PROBLEM

Lecturer: A silicon staircase at 300 K has steps of different phosphorus density. On one step, a microwave tip at 3 GHz reads the admittance Y = P + jB, with loss P = 5 × 10⁻⁷ S and susceptance B = 1.7 × 10⁻⁶ S ± 2 × 10⁻⁸ S. Treat P as exact. Find (a) the conductivity of greatest loss, (b) every conductivity that fits P, (c) the donor density of the step.

Model: time dependence exp(jωt), quasi-static fields. The tip couples through an assumed capacitance Ct = 10⁻¹⁶ F to an equipotential disc of assumed radius a = 50 nm on the step, which is treated as a uniform half-space. Current enters through the disc alone. The static dielectric constant εᵣ = 11.7 (compiled value, Ioffe Institute, 300 K) is assumed to hold at this frequency. Donors are fully ionised, electrons carry the current, and their assumed mobility is μ = 1300 cm²/(V s).

SOLUTION

Student: More phosphorus, more electrons, more loss. Why would P fit several conductivities?

Lecturer: Start with the sample. The disc injects current density J(r) = I/(2πa√(a² − r²)). The potential at its centre is

V = ∫₀ᵃ J · 2πr dr/(2πσr) = I/(4σa).

Replacing σ by σ + jωε₀εᵣ gives a conductance G = 4aσ in parallel with Cs = 4aε₀εᵣ = 2.07 × 10⁻¹⁷ F. In series with Ct, and with C = Ct + Cs = 1.21 × 10⁻¹⁶ F,

Y = jωCt(G + jωCs)/(G + jωC).

Multiply top and bottom by G − jωC and take the real part:

P = ω²Ct²G/(G² + ω²C²).

Student: G is in the numerator. I still win.

Lecturer: It is in the denominator too. Set x = G/(ωC):

P = (ωCt²/C)/(x + 1/x), where x + 1/x = 2 + (√x − 1/√x)².

The last square vanishes at x = 1, so the loss peaks at G = ωC, with Pmax = ωCt²/(2C).

(a) G = ωC = 2.28 × 10⁻⁶ S, so σ = ωC/(4a) = 11.4 S/m, and Pmax = 7.81 × 10⁻⁷ S.

Student: And our reading lies below that peak.

Lecturer: So it cuts the curve twice. With r = P/Pmax = 0.640, x² − 2x/r + 1 = 0, and

x = [1 ± √(1 − r²)]/r = 0.362 or 2.76.

(b) σ = xωC/(4a) = 4.12 S/m or 31.4 S/m.

Student: Then choose the larger. The step is doped, after all.

Lecturer: Both roots describe doped steps. Use the imaginary part:

B = ωCt[1 − (Ct/C)/(1 + x²)].

This rises steadily with x, so it separates the roots. The lower root predicts 5.05 × 10⁻⁷ S, the upper 1.70 × 10⁻⁶ S. The upper one alone lies within the stated uncertainty of the reading.

The plot below shows P and B against σ at 3 GHz, with Ct, a and εᵣ held at the model's values. The loss curve meets the measured P on both sides of its peak, at 4.12 S/m and 31.4 S/m. The susceptance curve is close to the measured B at the upper root and far below it at the lower.

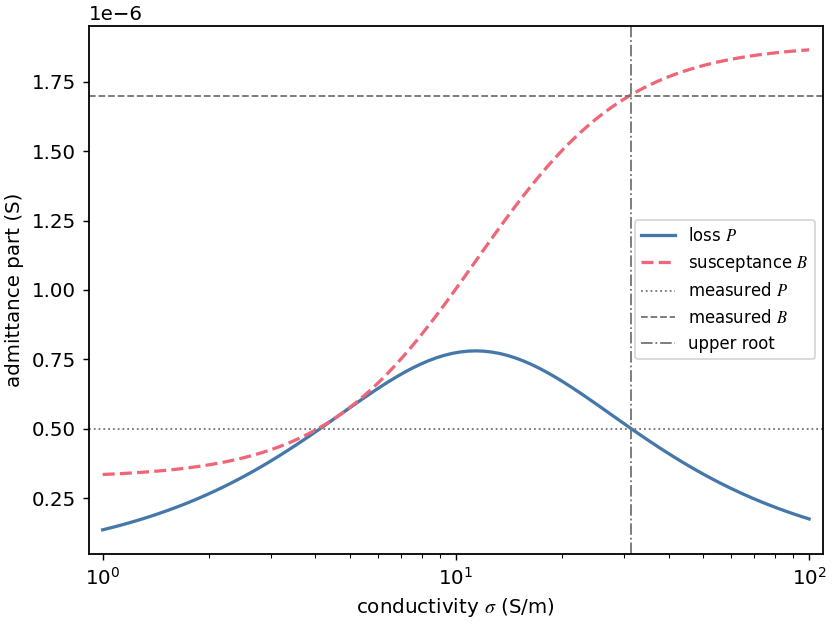

(c) From σ = qNμ, with q the elementary charge,

N = σ/(qμ) = 1.51 × 10¹⁵ cm⁻³.

Student: So I was right to choose the larger.

Lecturer: Right root, wrong reason. A step with N = 1.98 × 10¹⁴ cm⁻³ would give the same P in this model. The measured B rules it out.